\section*{Tolman's activation energy when reaction depletes the fast atoms}

Tolman's theorem identifies the activation energy with the mean energy of the reacting pairs minus the mean energy of all pairs. It assumes that the reactants keep a Boltzmann distribution while they react. Here we drop that assumption for the translation of the atom in $\mathrm{H}+\mathrm{H_2}$, derive the first correction, and evaluate it for a model cross section between 300 and 1000 K.

\subsection*{Where the assumption enters}

An atom of mass $m$ meets a molecule of mass $M$ in internal state $j$ with relative velocity $\mathbf g$. Translation is classical. With $\mu=mM/(m+M)$, the pair energy is $E=E_t+E_j$, where $E_t=\mu g^2/2$. The reactive cross section $\sigma_j(g)$, the quantity that trajectories supply, is taken to be independent of temperature. With $\beta=1/k_BT$, the equilibrium rate constant is
\begin{equation}
k_0=\sum_j\int d^3g\;p_j(\mathbf g)\,g\,\sigma_j(g),\qquad p_j(\mathbf g)=\frac{e^{-\beta E}}{Q(\beta)},
\end{equation}
where $Q$ normalises $p$. Let $\langle\cdot\rangle$ denote an equilibrium average and $\langle\cdot\rangle^*$ an average with the reactive weight $p\,g\,\sigma$. The Boltzmann form gives $\partial\ln p/\partial\beta=\langle E\rangle-E$, and therefore
\begin{equation}
E_a^0\equiv-\frac{d\ln k_0}{d\beta}=\langle E\rangle^*-\langle E\rangle .
\label{eq:tolman}
\end{equation}
The assumption has entered twice: it fixes the weights in $k_0$, and it turns a derivative with respect to $\beta$ into an energy.

Define the vibrational energy as that of the rotationless level and the rotational energy as the remainder of $E_j$. Then $E$ is a sum of three terms, and Eq.~\eqref{eq:tolman} splits into translational, rotational and vibrational differences. If $\sigma$ does not depend on $j$, the last two vanish and $E_a^0=\langle E_t\rangle^*-\frac32k_BT$, with the starred average taken over $E_t\,\sigma(E_t)\,e^{-\beta E_t}\,dE_t$.

\subsection*{Dropping the assumption}

The exchange reaction releases a new H atom for each one it consumes, so we follow tagged atoms and count one as lost when it is bound into a molecule. The tagged atoms are dilute in $\mathrm{H_2}$ of number density $n$, and the molecules stay in equilibrium. An atom of velocity $\mathbf v$ reacts at the rate $n\kappa(v)$, where $\kappa$ is $g\sigma_j$ averaged over the velocities and states of the molecule. Thus $k_0=\langle\kappa\rangle$.

For the nonreactive collisions we adopt a strong-collision model. At a rate $nz$, independent of $v$, the atom receives a new velocity drawn from the normalised Maxwell distribution $f_0$. We set $z=\sigma_t\bar g$, with a constant thermalising cross section $\sigma_t$ and $\bar g=(8k_BT/\pi\mu)^{1/2}$, and require $k_0<z$. The distribution $f$ of the $N=\int f\,d^3v$ tagged atoms obeys
\begin{equation}
\frac{\partial f}{\partial t}=nz\,(Nf_0-f)-n\kappa f .
\end{equation}
The rate constant $k$ is defined by the solution that decays as $e^{-nkt}$ without changing shape. Substitution gives $f=Nf_0\,z/(z+\kappa-k)$, so velocities with $\kappa>k$ are underpopulated. Integrating over $\mathbf v$ yields the condition for $k$:
\begin{equation}
\left\langle\frac{z}{z+\kappa-k}\right\rangle=1 .
\label{eq:root}
\end{equation}
The left side increases with $k$. It is below 1 at $k=0$ and, by Jensen's inequality, above 1 at $k=k_0$ for nonconstant $\kappa$. There is therefore one root between these values: depletion lowers the rate constant.

\subsection*{The first correction}

With $\xi=(\kappa-k)/z$, Eq.~\eqref{eq:root} expands to $\langle\xi\rangle=\langle\xi^2\rangle-\dots$, that is, $k_0-k=\langle(\kappa-k)^2\rangle/z+O(z^{-2})$. Replacing $k$ by $k_0$ on the right gives, to first order in $1/z$,
\begin{equation}
k=k_0(1-\eta),\qquad \eta=\frac{S-k_0^2}{z\,k_0},\qquad S=\langle\kappa^2\rangle .
\label{eq:eta}
\end{equation}
To the same order, $E_a=-d\ln k/d\beta=E_a^0+\Delta E_a$ with $\Delta E_a=d\eta/d\beta$.

The new quantity $S$ is the equilibrium average of $g_1\sigma(g_1)\,g_2\sigma(g_2)$ for one atom and two independent molecules, with state labels suppressed. The argument that led to Eq.~\eqref{eq:tolman} applies to this triple, of total energy $E_3$:
\begin{equation}
E_S\equiv-\frac{d\ln S}{d\beta}=\langle E_3\rangle^{**}-\langle E_3\rangle ,
\end{equation}
where the double star denotes weighting by both reactive factors. Since $d\ln z/d\beta=-k_BT/2$, differentiating the two terms of $\eta$ gives
\begin{equation}
\Delta E_a=-\frac{S}{zk_0}\left(E_S-E_a^0-\tfrac12k_BT\right)+\frac{k_0}{z}\left(E_a^0-\tfrac12k_BT\right).
\label{eq:shift}
\end{equation}
Apart from $z$, every quantity here is an equilibrium average over the same cross sections that give $k_0$.

\subsection*{A model for $\mathrm{H}+\mathrm{H_2}$}

In place of a table of trajectory results we assume a line-of-centres cross section, the same for every $j$: $\sigma=\sigma_0(1-E_0/E_t)$ above the threshold $E_0=\mu g_0^2/2$, and zero below it. The reactive weight is then proportional to $(E_t-E_0)e^{-\beta E_t}$, so $\langle E_t\rangle^*=E_0+2k_BT$ and
\begin{equation}
k_0=\sigma_0\bar g\,e^{-\beta E_0},\qquad E_a^0=E_0+\tfrac12k_BT .
\end{equation}

Put $u=(2k_BT/M)^{1/2}$, $a=m/M$, $b=M/\mu$, $y=v/u$ and $y_0=g_0/u=(b\beta E_0)^{1/2}$. Integrating the molecular Maxwell distribution over the direction of $\mathbf g$ gives the density of $x=g/u$ at fixed $y$ as $x\,[e^{-(x-y)^2}-e^{-(x+y)^2}]/(\sqrt\pi\,y)$. Averaging $g\sigma$ with it gives $\kappa=\sigma_0u\,H(y)/y$, where $H(y)=h(y)-h(-y)$ and
\begin{equation}
\begin{split}
h(y)&=\frac1{\sqrt\pi}\int_{y_0}^\infty(x^2-y_0^2)\,e^{-(x-y)^2}dx\\
&=\frac{y_0+y}{2\sqrt\pi}\,e^{-(y_0-y)^2}+\tfrac12\left(y^2-y_0^2+\tfrac12\right)\operatorname{erfc}(y_0-y).
\end{split}
\end{equation}
The equilibrium density of $y$ is $4a^{3/2}y^2e^{-ay^2}/\sqrt\pi$. We need two integrals,
\begin{equation}
\begin{split}
J_1&=\int_0^\infty e^{-ay^2}H^2\,dy,\\
J_2&=\int_0^\infty e^{-ay^2}H\,[\operatorname{erfc}(y_0-y)-\operatorname{erfc}(y_0+y)]\,dy .
\end{split}
\end{equation}
The first gives $S=4a^{3/2}\sigma_0^2u^2J_1/\sqrt\pi$. Because $\partial h/\partial y_0=-y_0\operatorname{erfc}(y_0-y)$, we have $dJ_1/dy_0=-2y_0J_2$. With $u^2\propto1/\beta$ and $y_0^2\propto\beta$ this gives $E_S=k_BT+bE_0J_2/J_1$. Equations~\eqref{eq:eta} and \eqref{eq:shift} become
\begin{equation}
\eta=A-\rho,\qquad \Delta E_a=-E_0\left[A\left(\frac{bJ_2}{J_1}-1\right)-\rho\right],
\label{eq:model}
\end{equation}
where, using $\bar g^2=4bu^2/\pi$,
\begin{equation}
A=\frac{S}{zk_0}=\frac{\sigma_0}{\sigma_t}\,\frac{\sqrt\pi\,a^{3/2}}{b}\,J_1e^{\beta E_0},\qquad \rho=\frac{k_0}{z}=\frac{\sigma_0}{\sigma_t}\,e^{-\beta E_0}.
\end{equation}

\subsection*{Size of the correction}

The masses are $m$ = 1.008 amu and $M$ = 2.016 amu. We assume $E_0$ = 0.3 eV, $\sigma_0$ = 2~\AA$^2$ and $\sigma_t$ = 20~\AA$^2$, so the numbers below are those of the model. Both $\eta$ and $\Delta E_a$ are proportional to $\sigma_0/\sigma_t$ and can be rescaled to other choices of these cross sections.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $E_a^0$ (meV) & $E_S$ (meV) & $\eta$ (\%) & $-\Delta E_a$ (meV)\\
\hline
300 & 313 & 404 & 0.223 & 0.174\\
500 & 322 & 430 & 0.783 & 0.660\\
700 & 330 & 454 & 1.37 & 1.14\\
1000 & 343 & 488 & 2.03 & 1.47\\
\hline
\end{tabular}
\end{center}

At each tabulated temperature depletion lowers the activation energy, by less than 1\% of $E_a^0$. The shift is largest at 1000 K, where it is 0.43\% of $E_a^0$. Solving Eq.~\eqref{eq:root} numerically there, without the expansion, gives $1-k/k_0$ = 1.94\% and a lowering of 1.40 meV (by a central difference with relative step 0.005 in $\beta$), to be compared with the last row. Across the whole range $E_a^0$ rises by 30.2 meV, and the first-order correction removes 4.3\% of that rise.

\subsection*{Why the correction exceeds the reactive fraction of collisions}

At 300 K, $\eta$ is 2400 times $\rho$, the ratio of reactive to thermalising collisions. The reason lies in the threshold for the triple. In its centre-of-mass frame, with $\mathbf G=(\mathbf g_1+\mathbf g_2)/2$, the kinetic energy is
\begin{equation}
E_{3,t}=\frac{mM}{m+2M}\,G^2+\frac M4\,|\mathbf g_1-\mathbf g_2|^2 .
\end{equation}
Both pairs must be above threshold, which requires $G^2+|\mathbf g_1-\mathbf g_2|^2/4\ge g_0^2$. Since $M>mM/(m+2M)$, the minimum lies at $\mathbf g_1=\mathbf g_2$ with $G=g_0$:
\begin{equation}
E_{\min}=\frac{2(m+M)}{m+2M}\,E_0=\tfrac65E_0\qquad(M=2m).
\end{equation}
By Laplace's method, $S$ varies as $e^{-\beta E_{\min}}$ at low temperature, up to powers of $\beta$. Hence $A$ falls as $e^{-\beta E_0/5}$, whereas $\rho$ falls as $e^{-\beta E_0}$. An atom fast enough to react with one molecule needs little further energy to be reactive towards a second, so on cooling the correction to Tolman's result decays much more slowly than the reaction probability per collision.

Temperature is varied in the figure at fixed $E_0$ = 0.3 eV and $\sigma_0/\sigma_t$ = 0.1, with the collision ratio $\rho$ drawn as a curve and the first-order corrections $\eta$ and $-\Delta E_a/E_a^0$ as points at the four tabulated temperatures. On cooling from 1000 to 300 K, $\rho$ falls by a factor of 3400, whereas $\eta$ falls only by a factor of 9.1 and the relative lowering of the activation energy by a factor of 7.7.

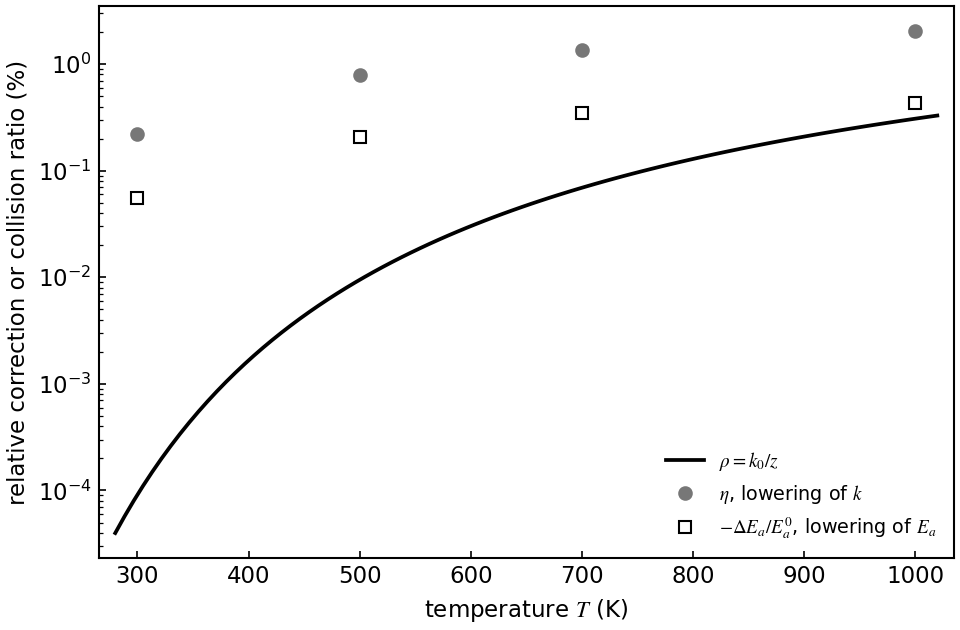

